\section{Cost of the recursive Green function in real space and in mode space}

\subsection{Lattice model of the double-gate body}

Consider ballistic transport along $x$ through a double-gate body confined by hard walls at $y=0$ and $y=W$. The electrons occupy one parabolic band with isotropic effective mass $m^*$. The structure is uniform along $z$, and $E$ denotes the energy left after the kinetic energy of that direction is subtracted. The gates enter through a prescribed potential energy, which vanishes in two semi-infinite leads of the same thickness as the body.

On a square grid of spacing $a$, the device has $N_x\ge2$ slices with $N_c\ge2$ interior points each, so that $W=(N_c+1)a$. Energies are measured in units of $t=\hbar^2/(2m^*a^2)$, with $\varepsilon=E/t$, and a scalar added to a matrix stands for that multiple of the identity. Three-point differences give the Hamiltonian a diagonal block $2+K+V_i$ on slice $i$ and a block $-1$ between neighbouring slices. Here $V_i$ is the diagonal matrix of the potential, and $K$ has $2$ on its diagonal and $-1$ on the two adjacent diagonals. The orthonormal eigenvectors of $K$, the transverse modes, and their eigenvalues are
\begin{equation}
u_\nu(j)=\sqrt{\frac{2}{N_c+1}}\,\sin\frac{\nu\pi j}{N_c+1},\qquad
\kappa_\nu=2-2\cos\frac{\nu\pi}{N_c+1},
\label{eq:modes}
\end{equation}
with $\nu,j=1,\dots,N_c$.

In a lead each mode forms an independent chain. A wave that changes by a factor $\lambda_\nu$ from one slice to the next satisfies
\begin{equation}
\lambda_\nu+\lambda_\nu^{-1}=2+\kappa_\nu-\varepsilon .
\label{eq:lead}
\end{equation}
We restrict the energy to $\kappa_1<\varepsilon<\kappa_2$. The first mode then propagates, with $\lambda_1=e^{\mathrm{i}k}$ and $0<k<\pi$, while the others decay, with $0<\lambda_\nu<1$. The surface Green function of a chain obeys $\gamma_\nu=(\varepsilon-2-\kappa_\nu-\gamma_\nu)^{-1}$, whose outgoing or decaying root is $\gamma_\nu=-\lambda_\nu$. Each lead therefore contributes the self-energy and broadening
\begin{equation}
\Sigma=-\sum_{\nu=1}^{N_c}\lambda_\nu u_\nu u_\nu^{T},\qquad
\Gamma=\mathrm{i}(\Sigma-\Sigma^\dagger)=2s\,u_1u_1^{T},\qquad s=\sin k .
\label{eq:sigma}
\end{equation}
The retarded Green function of the device is $G=A^{-1}$, where $A$ is block tridiagonal, with identity matrices as off-diagonal blocks and with diagonal blocks
\begin{equation}
D_i=\varepsilon-2-K-V_i-(\delta_{i1}+\delta_{iN_x})\Sigma .
\label{eq:blocks}
\end{equation}
All matrices inverted below are taken to be nonsingular at the energy considered.

\subsection{The recursion and its operation count}

Eliminating the slices one after another from the left replaces each diagonal block by its Schur complement, which gives the forward sweep
\begin{equation}
g_1=D_1^{-1},\qquad g_i=(D_i-g_{i-1})^{-1},\qquad G_{N_xN_x}=g_{N_x}.
\label{eq:rgf}
\end{equation}
The remaining diagonal blocks follow from the backward sweep $G_{ii}=g_i+g_iG_{i+1,i+1}g_i$.

The forward sweep suffices for the coherent transmission, given by the Caroli formula $T=\mathrm{Tr}[\Gamma G_{N_x1}\Gamma G_{N_x1}^\dagger]$. At real energy the last diagonal block of the identity $G-G^\dagger=G(A^\dagger-A)G^\dagger$ reads
\begin{equation}
\mathrm{i}(g_{N_x}-g_{N_x}^\dagger)=G_{N_x1}\Gamma G_{N_x1}^\dagger+g_{N_x}\Gamma g_{N_x}^\dagger .
\end{equation}
Multiplying by $\Gamma$, taking the trace and writing $\mathcal{G}=u_1^Tg_{N_x}u_1$, we obtain
\begin{equation}
T=-4s\,\mathrm{Im}\,\mathcal{G}-4s^2|\mathcal{G}|^2=1-|1-2\mathrm{i}s\,\mathcal{G}|^2 .
\label{eq:T}
\end{equation}

We define cost as the number of scalar multiplications and divisions, real or complex, with every block that is inverted treated as dense. Additions and row exchanges are not counted. The construction of $\Sigma$ and the evaluation of Eq.~\eqref{eq:T} do not grow with $N_x$ and are kept outside the solver cost.

A product of two dense $n\times n$ matrices has $n^2$ entries of $n$ multiplications each and costs $n^3$. In Gauss--Jordan inversion in place, each of the $n$ pivots takes one reciprocal, $n-1$ multiplications to scale its row, and $n$ multiplications in each of the other $n-1$ rows. An inversion thus costs
\begin{equation}
n\,[\,1+(n-1)+n(n-1)\,]=n^3 .
\label{eq:inv}
\end{equation}
Equation~\eqref{eq:rgf} contains $N_x$ inversions and no matrix products, so the real-space cost per energy is
\begin{equation}
C_{\mathrm{real}}=N_xN_c^3 .
\label{eq:Creal}
\end{equation}

\subsection{Projection on coupled modes}

Let the $N_c\times M$ matrix $U$ hold $M$ of the modes \eqref{eq:modes}, including $u_1$, and use it on every slice. The projected matrix $\tilde A$ has diagonal blocks $\tilde D_i=U^TD_iU$, in which the off-diagonal elements of $U^TV_iU$ couple the retained modes. Since $U^TU=1$, its off-diagonal blocks are again identity matrices. The recursion \eqref{eq:rgf} therefore keeps its form with $M\times M$ blocks, and the cost and solver speed-up are
\begin{equation}
C_{\mathrm{mode}}=N_xM^3,\qquad
S=\frac{C_{\mathrm{real}}}{C_{\mathrm{mode}}}=\left(\frac{N_c}{M}\right)^3 .
\label{eq:S}
\end{equation}
A backward sweep adds $2(N_x-1)$ products in either representation. It replaces $N_x$ by $3N_x-2$ in both costs and leaves $S$ unchanged.

To find what the projection omits, collect the discarded modes in a matrix $Q$, and let $A_Q$ be the projection of $A$ on them. Both $K$ and $\Sigma$ are diagonal in the modes, so the two sets are coupled through the potential alone, by a block-diagonal matrix $B$ with blocks $U^TV_iQ$. The part $G_U$ of the full Green function that lies within the retained modes is then given by the Schur complement
\begin{equation}
G_U^{-1}=\tilde A-B\,A_Q^{-1}B^T .
\label{eq:schur}
\end{equation}
The mode-space solver inverts $\tilde A$ and omits the last term. If $B=0$, it returns the same $\mathcal{G}$, and hence the same transmission, as the real-space solver.

\subsection{The smallest model: two slices, three points, two modes}

A recursion step requires two slices, coupling between retained modes requires $M\ge2$, and a reduction requires $N_c>M$. The smallest case with all three features is $N_x=2$, $N_c=3$, $M=2$. Its modes are
\begin{equation}
u_1=\frac12\begin{pmatrix}1\\ \sqrt2\\ 1\end{pmatrix},\qquad
u_2=\frac1{\sqrt2}\begin{pmatrix}1\\ 0\\ -1\end{pmatrix},\qquad
u_3=\frac12\begin{pmatrix}1\\ -\sqrt2\\ 1\end{pmatrix},
\end{equation}
with $\kappa_1=2-\sqrt2$, $\kappa_2=2$ and $\kappa_3=2+\sqrt2$.

We represent symmetrically driven gates by the same barrier on both slices, $V_1=V_2=\mathrm{diag}(v_s,v_c,v_s)$, with a surface value $v_s\ge0$ and a centre value $v_c\ge0$. In the basis $(u_1,u_2,u_3)$ this potential becomes
\begin{equation}
\begin{pmatrix}\bar v&0&w\\ 0&v_s&0\\ w&0&\bar v\end{pmatrix},\qquad
\bar v=\frac{v_s+v_c}{2},\qquad w=\frac{v_s-v_c}{2}.
\label{eq:V}
\end{equation}
The antisymmetric mode $u_2$ is coupled to neither of the others. The choice $U=(u_1,u_3)$ therefore has $B=0$ and reproduces the real-space transmission exactly, while its two modes remain coupled whenever $v_s\ne v_c$.

Each slice touches one lead, and Eq.~\eqref{eq:lead} gives $\varepsilon-2-\kappa_\nu+\lambda_\nu=-\lambda_\nu^{-1}$. The two projected blocks are thus equal:
\begin{equation}
\tilde D=-\begin{pmatrix}e^{-\mathrm{i}k}+\bar v&w\\ w&\beta\end{pmatrix},\qquad
\beta=\bar v+\zeta+\sqrt{\zeta^2-1},
\label{eq:D}
\end{equation}
where $\cos k=1-(\varepsilon-\kappa_1)/2$ and $\zeta=\cos k+\sqrt2$. In the chosen energy range $\zeta>1$, so that $\beta>1$. The forward sweep consists of $g_1=\tilde D^{-1}$ and
\begin{equation}
g_2=(\tilde D-\tilde D^{-1})^{-1}
=\tfrac12\left[(\tilde D-1)^{-1}+(\tilde D+1)^{-1}\right].
\end{equation}
Taking the first diagonal element of each $2\times2$ inverse gives
\begin{equation}
\mathcal{G}=-\frac12\left(\frac1{x_+-\mathrm{i}s}+\frac1{x_--\mathrm{i}s}\right),\qquad
x_\pm=\cos k+\bar v\pm1-\frac{w^2}{\beta\pm1}.
\label{eq:x}
\end{equation}
The $x_\pm$ are real, so $1-2\mathrm{i}s\mathcal{G}$ is the mean of the two phase factors $(x_\pm+\mathrm{i}s)/(x_\pm-\mathrm{i}s)$. Equation~\eqref{eq:T} then yields
\begin{equation}
T=\frac{s^2\,(x_+-x_-)^2}{(x_+^2+s^2)(x_-^2+s^2)} .
\label{eq:closed}
\end{equation}
Without a barrier, $x_\pm=\cos k\pm1$ and $T=1$.

The terms $w^2/(\beta\pm1)$ describe excursions into the evanescent third mode. For $M=1$, with $u_1$ retained, they make up the omitted term of Eq.~\eqref{eq:schur}, and the transmission $T^{(1)}$ follows from Eqs.~\eqref{eq:x} and \eqref{eq:closed} by setting $w=0$ at fixed $\bar v$. Retaining the two lowest modes, $u_1$ and $u_2$, also gives $T^{(1)}$, because Eq.~\eqref{eq:V} does not connect them. At the same cost, the pair $(u_1,u_3)$ thus reproduces the real-space result, whereas the pair lowest in energy adds nothing to the single-mode result.

\subsection{Numerical values}

We assume a model body with $m^*=0.2\,m_e$, where $m_e$ is the free-electron mass, a grid spacing of 1~nm, and barrier heights $tv_s=300$~meV and $tv_c=100$~meV. Then $W=4.0$~nm, $t=190.5$~meV, $\bar v=1.05$ and $w=0.525$. The first lead subband starts at $E_1=t\kappa_1=112$~meV, and the second starts 269~meV higher. Table~\ref{tab:T} compares the $3\times3$ real-space recursion with the closed form at three energies between these thresholds.

\begin{table}[ht]
\centering
\caption{Transmission of the two-slice model with the assumed parameters. The real-space column uses Eqs.~\eqref{eq:sigma}, \eqref{eq:blocks}, \eqref{eq:rgf} and \eqref{eq:T}; the last two columns use Eq.~\eqref{eq:closed}.}
\label{tab:T}
\begin{tabular}{ccccccc}
\hline
$E-E_1$ (meV) & $\beta$ & $x_+$ & $x_-$ & $T$, real space & $T$, $M=2$ & $T^{(1)}$, $M=1$\\
\hline
50 & 5.385 & 2.875 & 0.856 & 0.1202 & 0.1202 & 0.1028\\
150 & 4.826 & 2.609 & 0.584 & 0.3580 & 0.3580 & 0.3096\\
250 & 4.254 & 2.341 & 0.309 & 0.5856 & 0.5856 & 0.5145\\
\hline
\end{tabular}
\end{table}

At each energy the real-space sweep inverts two $3\times3$ matrices in 54 operations, and the coupled-mode sweep inverts two $2\times2$ matrices in 16. The same transmission is obtained with a speed-up of
\begin{equation}
S=\left(\frac32\right)^3=3.375,
\end{equation}
which is Eq.~\eqref{eq:S} for this model. The single-mode sweep takes 2 operations, a speed-up of 27, but its transmission is too low at all three energies, by 13.5\% at the middle one.

The lossless reduction extends to any odd $N_c$ and any $N_x$ when each slice has a mirror-symmetric potential. Equation~\eqref{eq:modes} gives $u_\nu(N_c+1-j)=(-1)^{\nu+1}u_\nu(j)$, so such a potential has no matrix elements between odd and even $\nu$. Retaining the $(N_c+1)/2$ modes of odd $\nu$ makes $B=0$ and gives $S=[2N_c/(N_c+1)]^3$, which rises from $27/8$ at $N_c=3$ towards $8$ at large $N_c$.

\subsection{Cost of preparing the modes}

Suppose that one potential is solved at $N_E$ energies, and let $P$ be the cost of preparing the mode-space blocks once. If the mode-space sweep costs $C$ per energy, the overall speed-up is
\begin{equation}
S_{\mathrm{tot}}=\frac{N_EN_xN_c^3}{N_EC+P}.
\label{eq:Stot}
\end{equation}
It tends to the solver ratio $C_{\mathrm{real}}/C$ at large $N_E$ and reaches half of that ratio at $N_E=P/C$.

With the common basis \eqref{eq:modes} taken as tabulated, forming $V_iU$ costs $N_cM$ and multiplying by $U^T$ costs $N_cM^2$ on each slice. Hence
\begin{equation}
C=N_xM^3,\qquad P=N_xN_cM(M+1).
\label{eq:common}
\end{equation}
The two-slice model has $P=36$, so that the three energies of Table~\ref{tab:T} together give $S_{\mathrm{tot}}=1.93$.

If instead each slice has its own basis $U_i$, made of $M$ eigenvectors of $K+V_i$, the off-diagonal blocks become the overlaps $O_i=U_i^TU_{i+1}$ and their transposes. With $\tilde D_i=U_i^TD_iU_i$, the recursion reads
\begin{equation}
g_i=\left(\tilde D_i-O_{i-1}^T\,g_{i-1}\,O_{i-1}\right)^{-1},
\end{equation}
and it needs two products on every slice after the first. We charge $cN_c^3$ for each slice eigenproblem, with $c$ an assumed constant of the cost model, and each overlap costs $N_cM^2$. Then
\begin{equation}
C=(3N_x-2)M^3,\qquad P=cN_xN_c^3+(N_x-1)N_cM^2 .
\label{eq:local}
\end{equation}
The solver speed-up is now $(N_c/M)^3$ multiplied by $N_x/(3N_x-2)$, a factor that tends to $1/3$ for a long device. Since $P>cN_xN_c^3$, the overall speed-up in this cost model obeys $S_{\mathrm{tot}}<N_E/c$ for every $M$.

For a larger grid, take $N_x=100$, $N_c=32$, $M=4$ and $N_E=500$, and assume $c=10$. The common basis gives a solver speed-up of 512 and an overall speed-up of 502. Slice-dependent modes give a solver speed-up of 172, which the cost of finding the modes and their overlaps reduces to 38.7, below the bound $N_E/c=50$.

The number of energies $N_E$ decides how much of the solver speed-up survives, as the plot of $S_{\mathrm{tot}}$ for $N_x=100$, $N_c=32$, $M=4$ and $c=10$ shows. The common basis reaches half of its limit of 512 already at $N_E=10$. With slice-dependent modes, $S_{\mathrm{tot}}$ at first grows almost in proportion to $N_E$ and reaches half of its limit of 172 only near $N_E=1700$.

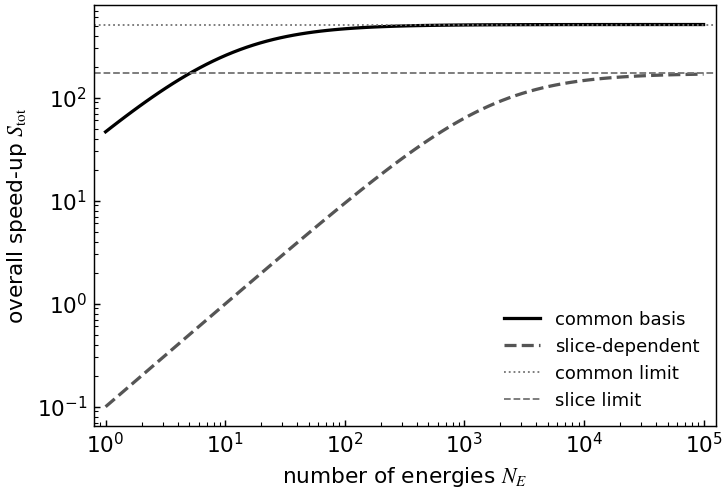

